Sinking Pt discs on Ge: finding D and z from two sets of readings

What we want to know

A Pt disc lies flush with a Ge surface in still water containing dissolved O₂. The disc reduces O₂, injects holes into the Ge beneath it, and sinks as the Ge dissolves. From readings on three discs we infer two unknowns: the diffusivity D of O₂, and z, the number of holes used per dissolved Ge atom.

Premises

• O₂ moves by diffusion alone, and its concentration is zero at the disc (transport limit).
• The surface around the disc is inert, and no other disc is near.
• Each O₂ injects n holes. We assume n = 4, from O₂ + 4 H⁺ + 4 e⁻ → 2 H₂O.
• All holes dissolve Ge beneath the disc, which stays flat and sinks as a rigid body.
• Rates are initial slopes, taken while the depth is much smaller than the radius a.
• The molar volume of the model Ge is assumed to be Vm = 14 cm³/mol.

Forward model

Let r be the distance from the disc axis, y the height above the surface and c the bulk concentration in moles per volume. The steady concentration is

C = (2c/π) arccos(2a/s), with s = √((r+a)² + y²) + √((r−a)² + y²).

It satisfies Laplace's equation in the water. On the disc s = 2a, so C = 0. On the surface outside the disc C is smooth and even in y, so no O₂ flows through it. Far away s → ∞ and C → c. All boundary conditions are met.

The flux density into the disc is D ∂C/∂y at y → 0:

j(r) = 2Dc / (π√(a² − r²)).

Integrating j · 2πr dr from 0 to a gives the total uptake, 4Dca moles of O₂ per time. Multiplying by n/z gives moles of Ge dissolved per time, and multiplying by Vm gives volume per time. Division by the disc area πa² gives the initial sinking rate:

v = 4nDcVm / (πaz).

Multiplying D and z by the same factor leaves v unchanged. Sinking rates alone therefore give D/z, and a second kind of reading is needed. We take the current i of a twin Pt disc of the same radius, set flush in an inert insulator in the same water and held at the transport limit with the same n. With F the Faraday constant and i counted as a magnitude,

i = 4nFDca.

Data

These readings were made up for this exercise and rounded as data are. The O₂ concentration is c = 0.25 mol/m³.

Disc 1: a = 1000 nm, i = 0.78 nA, v = 8.7 nm/s
Disc 2: a = 2000 nm, i = 1.52 nA, v = 4.5 nm/s
Disc 3: a = 5000 nm, i = 3.90 nA, v = 1.81 nm/s

The relative standard errors are independent: s_i = 2 % for each current, s_v = 3 % for each rate, s_a = 1 % for each radius (shared by the twins) and s_c = 3 % for c, which is common to all discs.

Step 1: check the scaling

The model predicts v ∝ 1/a. Discs 1 and 3 give the exponent

p = ln(v₃/v₁) / ln(a₃/a₁) = −0.975.

To first order its standard error is √(2(s_v² + s_a²)) / ln(a₃/a₁) = 0.028. The exponent agrees with −1 within one standard error.

Step 2: invert

The current gives D. Eliminating D between the two laws gives z:

D = i / (4nFca)
z = iVm / (πFa²v)

Disc 1: D = 2.02 × 10⁻⁹ m²/s, z = 4.14
Disc 2: D = 1.97 × 10⁻⁹ m²/s, z = 3.90
Disc 3: D = 2.02 × 10⁻⁹ m²/s, z = 3.98

Every disc has the same relative errors, so least squares in the logarithms gives equal weights. The estimates are the geometric means over the three discs.

Step 3: carry the errors through

For small errors, with ⟨ ⟩ the mean over the discs,

δ ln D = ⟨δ ln i − δ ln a⟩ − δ ln c
δ ln z = ⟨δ ln i − 2 δ ln a − δ ln v⟩.

Independent errors add in squares. Averaging over three discs divides the variance of the individual errors by 3, but leaves that of the common c unchanged:

(σ_D/D)² = (s_i² + s_a²)/3 + s_c²
(σ_z/z)² = (s_i² + s_v² + 4s_a²)/3

Here c contributes the larger part of the variance of D. It cancels from z, as does n.

Result

D = (2.00 ± 0.07) × 10⁻⁹ m²/s
z = 4.01 ± 0.10

If Ge leaves in a single oxidation state and holes carry all the oxidation charge, with no electrons injected into the conduction band, z equals that oxidation state and is a whole number. The values 3 and 5 lie 11 and 10 standard errors away, while 4 lies within one. We infer z = 4, which is Ge(IV).

The sinking rates read on the three discs are compared with the model for z = 3, 4 and 5, plotted against 1/a. The lines use D = 2.00 × 10⁻⁹ m²/s from the currents, with c = 0.25 mol/m³, n = 4 and Vm = 14 cm³/mol held fixed. The readings lie close to the line for z = 4 and clearly away from the other two.

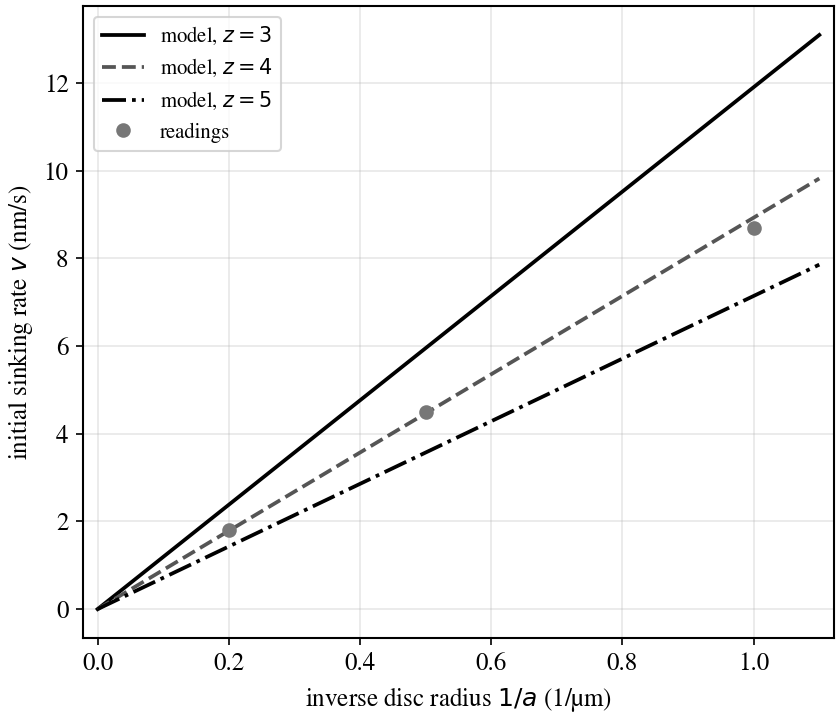

This inference rests on these two conditions, on the assumed Vm, to which z is proportional, and on the premise that all holes dissolve Ge beneath the disc. If a fraction f of them dissolved Ge beneath the disc, v would be multiplied by f and Step 2 would return z/f. Two holes per atom with f = 1/2 would fit equally well.

Finally, check the steady field. The diffusion time a²/D divided by the time a/v to sink one radius is

av/D = 4ncVm/(πz) = 4.4 × 10⁻⁶,

whatever the radius. The concentration field therefore adjusts much faster than the disc sinks.